# The logarithmic point-source error of first-order fast marching

A front that advances along its normal at a constant speed $F>0$ is described by its arrival time $T(x,y)$: the front at time $t$ is the level set $T=t$. It covers a normal distance $F\,dt$ in a time $dt$, so $|\nabla T|=1/F$. For a front that leaves the origin at $t=0$, the true arrival time is $T_0=r/F$, where $x=r\cos a$ and $y=r\sin a$.

Take a square grid of spacing $h$ with nodes at $(ih,jh)$. The nodes with $r\le r_0$ form the **seed** and are given their true times; $r_0=0$ means a single seeded node. Write $T_h$ for the computed time and $\Delta T=T_h-T_0$ for its error, so that a positive error is a late arrival. In grid units,

$$\tau=\frac{FT_h}{h},\qquad \rho=\frac rh=\sqrt{i^2+j^2},\qquad \varepsilon=\tau-\rho=\frac{F\,\Delta T}{h}.$$

At a node outside the seed, let $A$ be the smaller value of $\tau$ at its two $x$ neighbours and $B$ the smaller value at its two $y$ neighbours. The first-order upwind equation is

$$\max(\tau-A,0)^2+\max(\tau-B,0)^2=1. \tag{1}$$

We take as known that these equations have a unique solution, which fast marching finds by fixing nodes in order of increasing time. By mirror symmetry it suffices to study the first quadrant.

## Problem 1. Make one update

Solve (1) on the axes and inside the first quadrant. For a single seeded node, find the error at $(1,1)$.

**Solution.** Suppose that the earlier neighbours are the left and lower ones. On an axis one term of (1) vanishes, so each step adds 1. Hence $\tau_{i,0}=i$ and $\tau_{0,j}=j$, and the axes carry no error.

Off the axes put $A=\tau_{i-1,j}$ and $B=\tau_{i,j-1}$. The larger root of the quadratic is

$$\tau_{i,j}=\frac{A+B+\sqrt{2-(A-B)^2}}{2}. \tag{2}$$

Induction confirms the choice of neighbours. If $A$ and $B$ each exceed $\tau_{i-1,j-1}$ by an amount between 0 and 1, then $|A-B|\le1$, and (2) puts both $\tau-A$ and $\tau-B$ between 0 and 1. The increments in the seed and along the axes lie in the same interval, so the times never decrease with $i$ or $j$.

> **Predict.** At $(1,1)$ both neighbours are free of error. Is the new value free of error too?

With $A=B=1$, equation (2) gives $\tau=1+1/\sqrt2$, whereas $\rho=\sqrt2$. The front is late by $\varepsilon_{1,1}=1-1/\sqrt2$, or 0.293 in grid units.

## Problem 2. Find the sign of the error everywhere

Rewrite (2) as a minimisation, and show that $\varepsilon\ge0$ at every node.

**Solution.** Choose weights $p,q\ge0$ with $p+q=1$, and put $L=\sqrt{p^2+q^2}$. The Cauchy–Schwarz inequality and (1) give

$$\tau-(pA+qB)=p(\tau-A)+q(\tau-B)\le L,$$

with equality when $(p,q)$ is parallel to $(\tau-A,\tau-B)$. Therefore

$$\tau_{i,j}=\min_{p}\,\bigl[p\,\tau_{i-1,j}+q\,\tau_{i,j-1}+L\bigr]. \tag{3}$$

The first two terms interpolate the time linearly to the point $(i-p,j-q)$ between the two neighbours. The last term is the straight travel time from there to $(i,j)$.

> **Predict.** Distance from the origin is a convex function. Does linear interpolation put it too high or too low?

A chord of a convex function lies on or above its graph. If neither neighbour is early, the minimising weights therefore give

$$\tau_{i,j}\ge p\,\rho_{i-1,j}+q\,\rho_{i,j-1}+L\ge\sqrt{(i-p)^2+(j-q)^2}+L\ge\rho_{i,j},$$

where the last step is the triangle inequality. Induction from the seed and the axes proves $\varepsilon\ge0$.

## Problem 3. Derive an equation for the leading error

Hold $r_0$ fixed with $r_0\gg h$, and fix an angle $0<a<\pi/2$. Take as a premise that the computed times outside the seed follow an expansion $T_h=T_0+hT_1+O(h^2)$ whose terms are smooth and may be differentiated. Find the equation for $T_1$.

**Solution.** Taylor expansion of a backward difference gives

$$\frac{T(x,y)-T(x-h,y)}{h}=T_x-\frac h2T_{xx}+O(h^2),$$

and likewise in $y$. In physical units, (1) becomes

$$T_x^2+T_y^2-h\,(T_xT_{xx}+T_yT_{yy})+O(h^2)=\frac1{F^2}.$$

Insert the expansion. The terms without $h$ cancel because $|\nabla T_0|=1/F$, and those of first order require

$$2\,\nabla T_0\cdot\nabla T_1=T_{0,x}T_{0,xx}+T_{0,y}T_{0,yy}.$$

> **Predict.** Along which curves does this equation carry the error, and with what power of $r$ does its right side fall?

The derivatives of $T_0=r/F$ are

$$T_{0,x}=\frac{\cos a}{F},\quad T_{0,y}=\frac{\sin a}{F},\quad T_{0,xx}=\frac{\sin^2a}{Fr},\quad T_{0,yy}=\frac{\cos^2a}{Fr}.$$

The left side is thus $(2/F)\,\partial T_1/\partial r$, and the right side is $(\cos a\sin^2a+\sin a\cos^2a)/(F^2r)$. It follows that

$$\frac{\partial T_1}{\partial r}=\frac{g(a)}{2Fr},\qquad g(a)=\sin a\cos a\,(\sin a+\cos a). \tag{4}$$

The error travels along the radial rays, and it grows at a rate proportional to the curvature $1/r$ of the front.

## Problem 4. Add up the error along a ray

Integrate (4), and find the direction in which the front is latest.

**Solution.** The seed carries true times, so $T_1=0$ at $r=r_0$.

> **Predict.** Which stretch adds more error: from $r_0$ to $2r_0$, or from $10r_0$ to $20r_0$?

They add the same amount, because the integral of $1/r$ over each is $\ln2$. Integration from $r_0$ to $r$ gives the leading error:

$$\boxed{\Delta T\simeq\frac{h}{2F}\,\sin a\cos a\,(\sin a+\cos a)\,\ln\frac{r}{r_0}} \tag{5}$$

The edge of the seed is a staircase within a distance $h$ of the circle. Moving $r_0$ by $h$ changes (5) by a term of order $h^2/(Fr_0)$, so the staircase does not alter the first-order term.

The factors $\sin a\cos a=\tfrac12\sin2a$ and $\sin a+\cos a=\sqrt2\sin(a+\pi/4)$ both peak at $a=\pi/4$, where $g=1/\sqrt2$. The largest delay is therefore on the diagonal:

$$\Delta T_{\rm diag}\simeq\frac{h}{2\sqrt2\,F}\ln\frac r{r_0}. \tag{6}$$

On the axes $g=0$, in agreement with Problem 1. In the other quadrants, replace $\sin a$ and $\cos a$ by their absolute values.

## Problem 5. Check the coefficient against the update

Recover the growth rate in (4) from the interpolation in (3). Then compare (5) with a short march far from the origin.

**Solution.** Put $n=i+j$ and choose $p=i/n$, $q=j/n$. The interpolation point then lies on the ray through the node, and

$$L=\frac\rho n=\frac1{\sin a+\cos a},\qquad pq=\frac{\sin a\cos a}{(\sin a+\cos a)^2}.$$

With true times at the neighbours, the minimising weights differ from these by order $1/\rho$, which changes the minimum by order $1/\rho^2$.

Parametrise the segment between the neighbours from 0 to 1, so that its direction vector is $(1,-1)$. The second derivative of $\rho$ along it is $(\sin a+\cos a)^2/\rho$. To leading order, linear interpolation overshoots by $pq/2$ times this derivative, which is $\sin a\cos a/(2\rho)$.

> **Predict.** This overshoot lacks the factor $\sin a+\cos a$ of $g$. Where does that factor come from?

One update advances along the ray by $L$, so a unit of radius takes $1/L=\sin a+\cos a$ updates. Thus $d\varepsilon/d\rho=g/(2\rho)$, which is (4) in grid units.

For the march, put true times on the line $i+j=$ 696 and apply (2) through four further lines to the node $i=$ 400, $j=$ 300. Each ray in (4) is integrated separately, so $r_0$ is here the radius at which the ray crosses the starting line, and $r/r_0=n/(n-4)$. The march gives $\varepsilon=$ 0.001927, and (5) gives 0.001926. The two agree to within one percent.

## Problem 6. Let the seed shrink with the grid

Let $r_0=Mh$ with $M$ fixed, and keep the smoothness premise at large $\rho$. How does the error at a fixed physical point behave as $h\to0$?

**Solution.** In grid units neither (1) nor the seed contains $h$. The errors $\varepsilon_{i,j}$ therefore form one fixed array, and refining the grid moves the observation point outward through it, to $\rho=r/h$.

> **Predict.** Does halving $h$ still halve the error?

It does not, because each halving adds another doubling of $\rho$. Equation (4) gives $\varepsilon\simeq\tfrac12g\ln\rho$, whose first and second derivatives are of order $\ln\rho/\rho$ and $\ln\rho/\rho^2$. The terms dropped in Problem 3 are then at most of order $(\ln\rho)^2/\rho^2$, and their integral out to infinity converges. The region near the seed contributes an amount independent of $h$ as well. Hence, at fixed angle,

$$\Delta T=\frac hF\left[\frac{g(a)}2\ln\frac rh+O(1)\right], \tag{7}$$

where the bounded term depends on $a$ and $M$. At fixed $r$ the error scales as $h\ln(1/h)$.

## Problem 7. Bound the error from above

Drop the smoothness premise and seed a single node. With $H_n=\sum_{k=1}^n1/k$ and $H_0=0$, prove that for $n=i+j\ge1$

$$\varepsilon_{i,j}\le\frac{H_{n-1}}{2\sqrt2}. \tag{8}$$

**Solution.** The axes satisfy (8), so consider an interior node. Any choice of weights in (3) gives an upper bound; take $p=i/n$ and $q=j/n$ again, so that $\rho_{i,j}=nL$. Expanding the squares gives

$$p\,\rho_{i-1,j}^2+q\,\rho_{i,j-1}^2=(n-1)^2L^2+2pq.$$

A weighted mean is at most the corresponding root mean square, and $\sqrt{u^2+w}\le u+w/(2u)$ for $u>0$, $w\ge0$. Therefore

$$p\,\rho_{i-1,j}+q\,\rho_{i,j-1}\le(n-1)L+\frac{pq}{(n-1)L}.$$

Insert this in (3) and subtract $\rho_{i,j}$:

$$\varepsilon_{i,j}\le p\,\varepsilon_{i-1,j}+q\,\varepsilon_{i,j-1}+\frac{pq}{(n-1)L}.$$

> **Predict.** For which weights is the last term largest?

Since $pq\le1/4$ and $L\ge1/\sqrt2$, it is largest at $p=q=1/2$. The greatest error on the line $i+j=n$ thus exceeds that on the preceding line by at most $1/[2\sqrt2\,(n-1)]$. Summing from $n=2$ proves (8). Because $H_n$ grows as $\ln n$, this bound has the same logarithmic coefficient as (6).

## Problem 8. Show that the logarithm cannot be removed

For the single seeded node, put $d=i-j$ and $\kappa=1-1/\sqrt2$. Prove that

$$\tau_{i,j}\ge\frac n{\sqrt2}+\frac\kappa2\left[H_n+\frac{d^2}{n+1}\right], \tag{9}$$

and enclose the diagonal error between two logarithms.

**Solution.** The claim holds at $n=0$. Assume it on the line $n-1$, take the minimising weights in (3), and put $v=p-q$. On an axis, take weight 1 for the single earlier neighbour.

The length $L=\sqrt{(1+v^2)/2}$ is a concave function of $v^2$ on $[0,1]$. It lies on or above its chord, so $L\ge1/\sqrt2+\kappa v^2$. The two neighbours have index differences $d-1$ and $d+1$, with weighted mean square $d^2-2dv+1$. Using $H_{n-1}+1/n=H_n$, we obtain

$$\tau_{i,j}\ge\frac n{\sqrt2}+\frac\kappa2\left[H_n+\frac{d^2-2dv}{n}+2v^2\right].$$

> **Predict.** The value of $v$ is unknown. How can it be eliminated?

Complete the square:

$$\frac{d^2-2dv}{n}+2v^2=\frac{d^2}{n+1}+2\left(v-\frac d{2n}\right)^2+\frac{(n-1)\,d^2}{2n^2(n+1)}.$$

The last two terms are non-negative, which proves (9). At the diagonal node $(N,N)$ we have $d=0$ and $\rho=n/\sqrt2$, so (8) and (9) give

$$\frac\kappa2H_{2N}\le\varepsilon_{N,N}\le\frac{H_{2N-1}}{2\sqrt2}. \tag{10}$$

Marching with (2) from the single node gives these values:

| $N$ | Lower bound | Marched $\varepsilon_{N,N}$ | Upper bound |
|---|---|---|---|
| 1 | 0.220 | 0.293 | 0.354 |
| 2 | 0.305 | 0.424 | 0.648 |
| 4 | 0.398 | 0.580 | 0.917 |
| 8 | 0.495 | 0.759 | 1.17 |

At a fixed point $x=y=X=Nh$, the inequalities $\ln n\le H_n\le1+\ln n$ turn (10) into

$$\frac{\kappa h}{2F}\ln\frac{2X}h\le\Delta T\le\frac{h}{2\sqrt2\,F}\left(1+\ln\frac{2X}h\right).$$

This proves the $h\ln(1/h)$ scaling on the diagonal without the smoothness premise.

## Problem 9. Dissolve resist from a small opened spot

A model resist layer lies between a substrate and an inert cover. Developer enters through a small spot opened through the full thickness, idealised as a point at the origin. Assume that the wall stays vertical and recedes at a uniform, isotropic rate of 5 nm/s; the results below belong to this model.

Follow the opening until its wall reaches the point $x=y=$ 150 nm. Use a grid spacing of 1 nm and a seed radius of 20 nm.

1. Find the leading delay at that point and the distortion of the opening.
2. Halve the spacing twice, and compare a fixed seed radius, a seed radius of 20 cells, and a single seeded node.
3. With the fixed seed, find the spacing that keeps the leading error of the wall position within 0.25 nm.

**Solution.** The point lies at a radius $R$ of 212 nm and is truly reached after 42.4 s. The logarithm $\ell=\ln(R/r_0)$ equals 2.36, so (6) gives a delay of 0.167 s.

Adding a constant to all times leaves (1) unchanged. A spot of finite radius $r_s\le r_0$, seeded with the times $(r-r_s)/F$, therefore has the same delay.

> **Predict.** Would a faster developer make the computed opening rounder at the same size?

At the true time $R/F$, the computed wall lies at $R-\delta r$, where $(R-\delta r)/F+\Delta T=R/F$. To first order in $h$,

$$\delta r(a)=F\,\Delta T\simeq\frac h2\,g(a)\ln\frac R{r_0}. \tag{11}$$

The rate cancels, so a faster developer leaves the distortion unchanged. The opening has its true width along the grid axes. Along each diagonal the wall falls short by 0.835 nm, and the full width by 1.67 nm.

> **Predict.** Which way of seeding gains most from a finer grid?

The table lists $F\,\Delta T$ at the chosen point, in nm. The two columns for circular seeds are leading-order values from (11), and the last column gives the bounds (10).

| $h$ (nm) | Fixed $r_0$ | $r_0=Mh$, $M=$ 20 | Single node |
|---|---|---|---|
| 1 | 0.835 | 0.835 | 0.920 to 2.22 |
| 0.50 | 0.417 | 0.540 | 0.511 to 1.23 |
| 0.25 | 0.209 | 0.331 | 0.281 to 0.678 |

With a fixed seed radius, each halving of $h$ halves the leading error. With a fixed number of seed cells, the first halving also raises the logarithm from $\ell$ to $\ell+\ln2$. The apparent order of convergence is then

$$\nu=\log_2\frac{\Delta T(h)}{\Delta T(h/2)}=1-\log_2\left(1+\frac{\ln2}{\ell}\right),$$

which is 0.629 here. For the single node, even the lower bound exceeds the fixed-seed value at all three spacings.

Refining the grid separates the three ways of seeding, as the plot of $\varepsilon=F\,\Delta T/h$ at $x=y=$ 150 nm shows on a logarithmic axis of $h$. With $r_0$ fixed at 20 nm the leading value is constant, which is true first-order convergence, whereas with $M=$ 20 it rises along a straight line as $h$ decreases. Both bounds (10) for the single node rise as well, the upper one with the same slope as the $M$-cell seed.

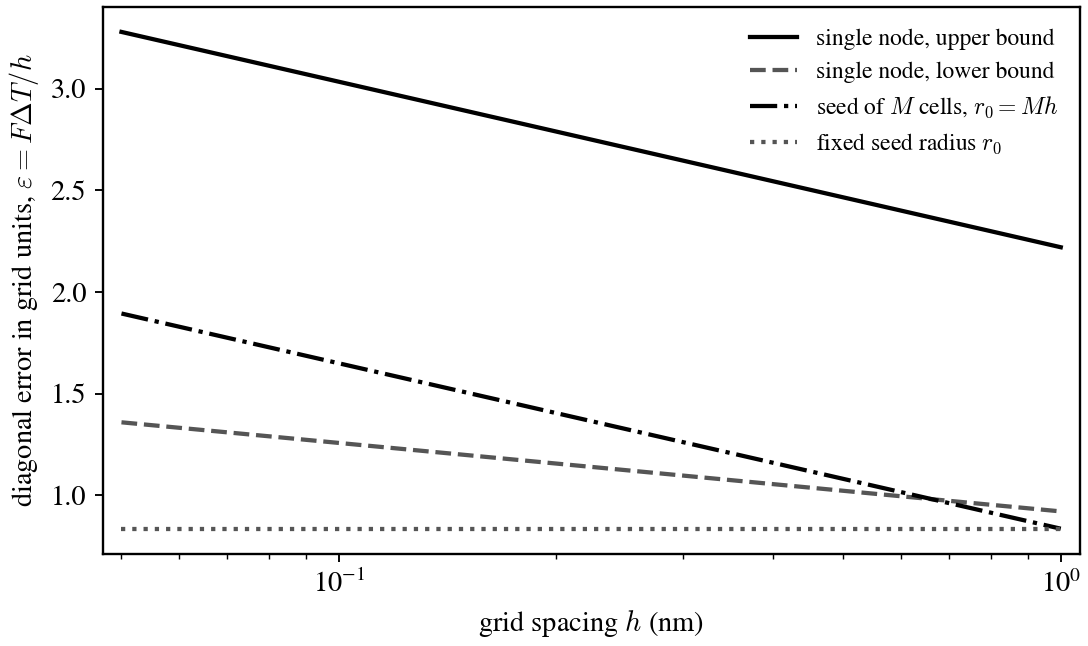

Finally, let $\delta_{\max}$ be the allowed error of the wall position. The diagonal is the worst direction, so (11) requires

$$h\le\frac{2\sqrt2\,\delta_{\max}}{\ln(R/r_0)}.$$

With the seed radius held at 20 nm, a spacing of at most 0.299 nm keeps the leading error of the model's resist wall within 0.25 nm in every direction.